# Young's modulus and the two Poisson ratios of a [110] fin

## 1. Geometry, premises, conventions

Take a straight bar of rectangular cross-section, cut from a cubic crystal on a (001) wafer. The bar may be a fin or a released nanosheet. Its edges define three unit vectors, with components along the cube axes $x,y,z$:

$$
\mathbf a=\tfrac{1}{\sqrt2}(1,1,0),\qquad
\mathbf b=\tfrac{1}{\sqrt2}(1,-1,0),\qquad
\mathbf c=(0,0,1).
$$

- $\mathbf a$, along [110], is the length and the direction of pull.
- $\mathbf b$, along $[1\bar10]$, is the normal of the sidewalls.
- $\mathbf c$, along [001], is the normal of the top face.

The three vectors are orthonormal. They serve for projections, so the handedness of the triad does not enter.

Premises:

1. The crystal is homogeneous, and its point group contains the two-fold rotations about the cube axes and the three-fold rotation about [111]. Zinc blende and diamond satisfy this.
2. Strains are small, the response is linear, and a strain energy exists that is positive for every non-zero strain.
3. The sidewalls, the top and the bottom carry no traction. The end faces carry a uniform normal traction $\sigma$ and are free to contract.
4. There are no body forces, and the unloaded bar is free of stress.

Conventions: tension and elongation are positive. The tensor strain is $\varepsilon_{ij}$ and the engineering shear is $\gamma_{xy}=2\varepsilon_{xy}$. The compliances $S_{11},S_{12},S_{44}$ refer to the cube axes, and $S_{44}$ multiplies a shear stress to give an engineering shear.

With $\varepsilon_a=\mathbf a\cdot\boldsymbol\varepsilon\mathbf a$, and likewise for $b$ and $c$, define

$$
E=\frac{\sigma}{\varepsilon_a},\qquad
\nu_s=-\frac{\varepsilon_b}{\varepsilon_a},\qquad
\nu_t=-\frac{\varepsilon_c}{\varepsilon_a}.
$$

Here $\nu_s$ is the ratio towards the sidewall and $\nu_t$ the ratio towards the top.

## 2. Hooke's law of the cubic crystal

Let $W(\boldsymbol\sigma)$ be the complementary energy density, a quadratic form in the six stress components. Crystal symmetry leaves $W$ unchanged.

**Two-fold rotations.** The rotation about $x$ maps $y\to-y$, $z\to-z$. It reverses $\sigma_{xy}$ and $\sigma_{zx}$ and keeps $\sigma_{yz}$ and the normal stresses. The rotations about $y$ and $z$ act correspondingly.

- Each shear stress is reversed by some two-fold rotation, while normal stresses are kept. Products of a normal and a shear stress are therefore absent from $W$.
- For two different shear stresses, some two-fold rotation reverses one and keeps the other. Their products are absent too.

**Three-fold rotation.** It permutes $x\to y\to z\to x$. The three squares of normal stresses thus share one coefficient, as do their three mixed products and the three squares of shear stresses. Hence

$$
\begin{aligned}
W={}&\tfrac12S_{11}(\sigma_{xx}^2+\sigma_{yy}^2+\sigma_{zz}^2)
+S_{12}(\sigma_{xx}\sigma_{yy}+\sigma_{yy}\sigma_{zz}+\sigma_{zz}\sigma_{xx})\\
&+\tfrac12S_{44}(\sigma_{yz}^2+\sigma_{zx}^2+\sigma_{xy}^2).
\end{aligned}
$$

Since $dW=\sum_{ij}\varepsilon_{ij}\,d\sigma_{ij}$ contains $\varepsilon_{xy}$ twice, differentiation gives

$$
\varepsilon_{xx}=S_{11}\sigma_{xx}+S_{12}(\sigma_{yy}+\sigma_{zz}),\qquad
2\varepsilon_{xy}=S_{44}\sigma_{xy},
$$

and the cyclic permutations of both.

Positivity of $W$ requires

$$
S_{11}-S_{12}>0,\qquad S_{11}+2S_{12}>0,\qquad S_{44}>0 .
$$

The first two are the eigenvalues of the normal-stress block, the first being doubly degenerate.

## 3. The stress in the bar

Try the uniform field $\boldsymbol\sigma=\sigma\,\mathbf a\mathbf a^{T}$.

- It is uniform, so its divergence vanishes and equilibrium holds.
- On a face with normal $\mathbf b$ or $\mathbf c$ the traction is $\sigma\mathbf a(\mathbf a\cdot\mathbf n)=0$.
- On the end faces, with outward normals $\pm\mathbf a$, the traction is $\pm\sigma\mathbf a$, as prescribed.
- The resulting strain is uniform, so it derives from a displacement linear in position.

All conditions are met. By Kirchhoff's uniqueness theorem, which requires the positive strain energy of premise 2, this is the stress in the bar.

In the cube axes,

$$
\boldsymbol\sigma=\frac{\sigma}{2}
\begin{pmatrix}1&1&0\\1&1&0\\0&0&0\end{pmatrix}.
$$

Thus $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\sigma/2$, and the other independent components vanish. A pull along [110] is seen by the cube axes as two equal tensions plus a shear. The shear brings in $S_{44}$.

## 4. The strain in the cube axes

Insert these stresses into Hooke's law:

$$
\varepsilon_{xx}=\varepsilon_{yy}=\frac{\sigma}{2}(S_{11}+S_{12}),\qquad
\varepsilon_{zz}=\sigma S_{12},\qquad
\varepsilon_{xy}=\frac{\sigma}{4}S_{44},
$$

with $\varepsilon_{yz}=\varepsilon_{zx}=0$. In $\varepsilon_{xy}$ one factor $1/2$ comes from the stress and one from the conversion of engineering to tensor shear.

## 5. Projection on the edges of the bar

For the length and the width,

$$
\varepsilon_a=\tfrac12(\varepsilon_{xx}+\varepsilon_{yy})+\varepsilon_{xy},\qquad
\varepsilon_b=\tfrac12(\varepsilon_{xx}+\varepsilon_{yy})-\varepsilon_{xy}.
$$

The sign of the shear term changes because the components of $\mathbf b$ have opposite signs. Therefore

$$
\begin{aligned}
\varepsilon_a&=\frac{\sigma}{2}\left(S_{11}+S_{12}+\frac{S_{44}}{2}\right),\\
\varepsilon_b&=\frac{\sigma}{2}\left(S_{11}+S_{12}-\frac{S_{44}}{2}\right),\\
\varepsilon_c&=\sigma S_{12}.
\end{aligned}
$$

The mixed projections vanish:

$$
\mathbf a\cdot\boldsymbol\varepsilon\mathbf b=\tfrac12(\varepsilon_{xx}-\varepsilon_{yy})=0,\qquad
\mathbf a\cdot\boldsymbol\varepsilon\mathbf c=\mathbf b\cdot\boldsymbol\varepsilon\mathbf c=0.
$$

The edges of the bar are principal axes of the strain, and the rectangular block stays rectangular.

## 6. Result

Division by $\sigma$ and by $\varepsilon_a$ gives

$$
\boxed{\;
\begin{aligned}
\frac1E&=\frac12\left(S_{11}+S_{12}+\frac{S_{44}}2\right),\\
\nu_s&=-\frac E2\left(S_{11}+S_{12}-\frac{S_{44}}2\right),\\
\nu_t&=-E\,S_{12}.
\end{aligned}\;}
$$

**Energy check.** Put $\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\sigma/2$ directly into $W$:

$$
W=\frac{\sigma^2}{4}\left(S_{11}+S_{12}+\frac{S_{44}}2\right)=\frac{\sigma^2}{2E}.
$$

This is the energy density of a bar with modulus $E$, obtained without projecting a strain. Positivity of $W$ also gives $E>0$.

**Other transverse directions.** For $\mathbf n=\mathbf b\cos\varphi+\mathbf c\sin\varphi$ the strain has no $bc$ component, so

$$
\nu(\varphi)=\nu_s\cos^2\varphi+\nu_t\sin^2\varphi .
$$

The two ratios are the extreme values over all transverse directions.

## 7. Why the two ratios differ

Define the anisotropy compliance and the Zener ratio:

$$
J=S_{11}-S_{12}-\frac{S_{44}}2,\qquad
A=\frac{2(S_{11}-S_{12})}{S_{44}},\qquad
J=\frac{S_{44}}2(A-1).
$$

Subtraction of the boxed expressions gives

$$
\nu_t-\nu_s=\frac{EJ}{2}=\frac{E S_{44}}4(A-1).
$$

Both $E$ and $S_{44}$ are positive. For $A>1$ the bar therefore has the larger ratio towards its top, and for $A<1$ towards its sidewalls. The ratios coincide exactly when $A=1$.

The same difference compares two moduli. A pull along [100] has $\sigma_{xx}$ as its one non-zero stress, so $E_{100}=1/S_{11}$. Since $1/E=S_{11}-J/2$,

$$
\nu_t-\nu_s=\frac{E}{E_{100}}-1 .
$$

## 8. Sum rule, bounds and inversion

Adding the three strains gives the relative volume change $\sigma(S_{11}+2S_{12})$. Divide by $\varepsilon_a=\sigma/E$:

$$
1-\nu_s-\nu_t=E(S_{11}+2S_{12})>0 .
$$

So $\nu_s+\nu_t<1$, and the volume grows under tension.

The boxed expressions can be solved for the compliances. Adding and subtracting $1/E$ and $-\nu_s/E$ yields

$$
S_{11}+S_{12}=\frac{1-\nu_s}{E},\qquad
S_{44}=\frac{2(1+\nu_s)}{E},\qquad
S_{12}=-\frac{\nu_t}{E}.
$$

Hence $S_{11}=(1-\nu_s+\nu_t)/E$. One bar, with all three strains known at a known stress, determines all three cubic compliances.

The bounds on $\nu_s$ follow from positivity. First, $S_{44}>0$ gives $\nu_s>-1$. Next,

$$
3(S_{11}+S_{12})=(S_{11}-S_{12})+2(S_{11}+2S_{12})>0
$$

gives $\nu_s<1$. A negative $\nu_s$, meaning a bar that widens when pulled, is compatible with stability.

## 9. The result in stiffnesses

Let $C_{11},C_{12},C_{44}$ be the stiffnesses in the cube axes. For the normal components,

$$
\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz})
$$

and its permutations hold. The sum of the three equations, and the difference of two of them, give

$$
S_{11}+2S_{12}=\frac1{C_{11}+2C_{12}},\qquad
S_{11}-S_{12}=\frac1{C_{11}-C_{12}}.
$$

With $D=(C_{11}-C_{12})(C_{11}+2C_{12})$ the solution is

$$
S_{11}=\frac{C_{11}+C_{12}}D,\qquad
S_{12}=-\frac{C_{12}}D,\qquad
S_{44}=\frac1{C_{44}} .
$$

Thus $S_{11}+S_{12}=C_{11}/D$, and

$$
\frac1E=\frac{C_{11}}{2D}+\frac1{4C_{44}}=\frac{2C_{11}C_{44}+D}{4C_{44}D}.
$$

Inverting this and inserting it into the two ratios gives

$$
\begin{aligned}
E&=\frac{4C_{44}D}{D+2C_{11}C_{44}},\\
\nu_s&=\frac{D-2C_{11}C_{44}}{D+2C_{11}C_{44}},\\
\nu_t&=\frac{4C_{12}C_{44}}{D+2C_{11}C_{44}}.
\end{aligned}
$$

Stability makes $D$, $C_{11}$ and $C_{44}$ positive. The sidewall ratio therefore changes sign at

$$
C_{44}^{*}=\frac{D}{2C_{11}},
$$

being positive below this shear stiffness and negative above it.

**Isotropic limit.** For $2C_{44}=C_{11}-C_{12}$ one has $D=2C_{44}(C_{11}+2C_{12})$. Both ratios then reduce to $C_{12}/(C_{11}+C_{12})$, as $A=1$ demands.

## 10. A bar turned slightly away from [110]

Let the bar axis make the angle $\theta$ with [100] in the wafer plane:

$$
\mathbf a=(\cos\theta,\sin\theta,0),\qquad
\mathbf b=(\sin\theta,-\cos\theta,0).
$$

The argument of Section 3 applies unchanged. The cube-axis strains are now

$$
\begin{aligned}
\varepsilon_{xx}&=\sigma(S_{11}\cos^2\theta+S_{12}\sin^2\theta),\\
\varepsilon_{yy}&=\sigma(S_{11}\sin^2\theta+S_{12}\cos^2\theta),\\
\varepsilon_{xy}&=\tfrac12\sigma S_{44}\sin\theta\cos\theta,\qquad
\varepsilon_{zz}=\sigma S_{12}.
\end{aligned}
$$

Project on $\mathbf a$ and $\mathbf b$, using $\cos^4\theta+\sin^4\theta=1-\tfrac12\sin^22\theta$:

$$
\begin{aligned}
\varepsilon_a/\sigma&=S_{11}-\tfrac12J\sin^22\theta,\\
\varepsilon_b/\sigma&=S_{12}+\tfrac12J\sin^22\theta,\\
\varepsilon_{ab}/\sigma&=\tfrac14J\sin4\theta .
\end{aligned}
$$

At $\theta=\pi/4$ these return Section 5. Set $\theta=\pi/4+\delta$, with $\delta$ in radians:

$$
\frac1{E(\delta)}=\frac1E+\frac J2\sin^22\delta,\qquad
\frac{\varepsilon_{ab}}\sigma=-\frac J4\sin4\delta .
$$

For small $\delta$ the modulus changes in second order, whereas a shear $\varepsilon_{ab}=-\sigma J\delta$ appears in first order when $J\ne0$. The vertical strain $\sigma S_{12}$ does not depend on $\theta$.

## 11. Illustration: a III–V nanosheet under longitudinal tension

Consider a model zinc-blende III–V nanosheet, released on its four long faces. Its length along [110] is 100 nm, its width along $[1\bar10]$ is 30 nm and its thickness along [001] is 6 nm. The end faces carry a tensile stress of 0.5 GPa.

The assumed stiffnesses are $C_{11}=$ 85 GPa, $C_{12}=$ 45 GPa and $C_{44}=$ 40 GPa. All results below belong to this model.

**Compliances.** Section 9 gives

- $S_{11}=$ 0.0186 GPa⁻¹,
- $S_{12}=$ −0.00643 GPa⁻¹,
- $S_{44}=$ 0.0250 GPa⁻¹.

The Zener ratio is $A=$ 2, which exceeds 1. Section 7 then requires $\nu_t>\nu_s$.

**Elastic response.** The boxed formulas give

| Quantity | Value |
|---|---|
| $E$ along [110] | 81.2 GPa |
| $\nu_s$ towards $[1\bar10]$ | 0.0145 |
| $\nu_t$ towards [001] | 0.522 |
| $E_{100}$, for comparison | 53.8 GPa |

**Strains and changes of size.** The longitudinal strain is $\varepsilon_a=\sigma/E=$ 0.616 %.

- The length grows by $\varepsilon_a L=$ 0.616 nm.
- The width shrinks by $\nu_s\varepsilon_a w=$ 0.0268 Å.
- The thickness shrinks by $\nu_t\varepsilon_a t=$ 0.193 Å.

The sheet is wider than it is thick, yet its thickness loses more in absolute terms than its width. Nearly all of the lateral contraction is vertical: the fraction $\nu_t/(\nu_s+\nu_t)$ of the relative area loss is 97.3 %.

**Sign of the sidewall ratio.** The sign change lies at $C_{44}^{*}=$ 41.2 GPa, above the assumed $C_{44}$. The model sheet therefore narrows under tension. With $C_{11}$ and $C_{12}$ kept, a shear stiffness above $C_{44}^{*}$ would make it widen.

How does the shear stiffness divide the lateral response between the sidewalls and the top? The plot shows $\nu_s$ and $\nu_t$ against $C_{44}$, with $C_{11}=$ 85 GPa and $C_{12}=$ 45 GPa held fixed. The two ratios coincide at $C_{44}=$ 20 GPa, where $A=1$; above it $\nu_t$ keeps rising, while $\nu_s$ falls and passes through zero at $C_{44}^{*}$.

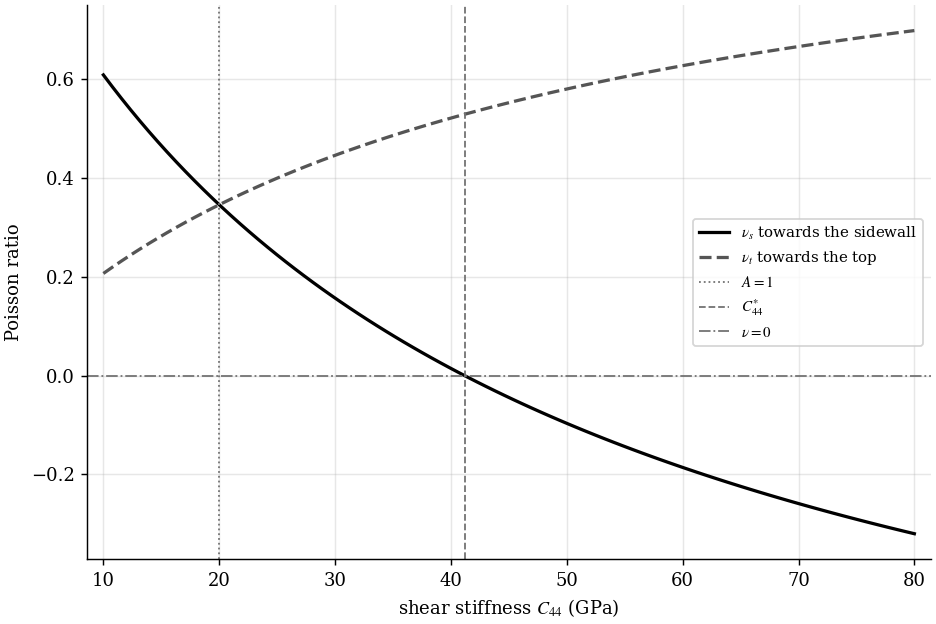

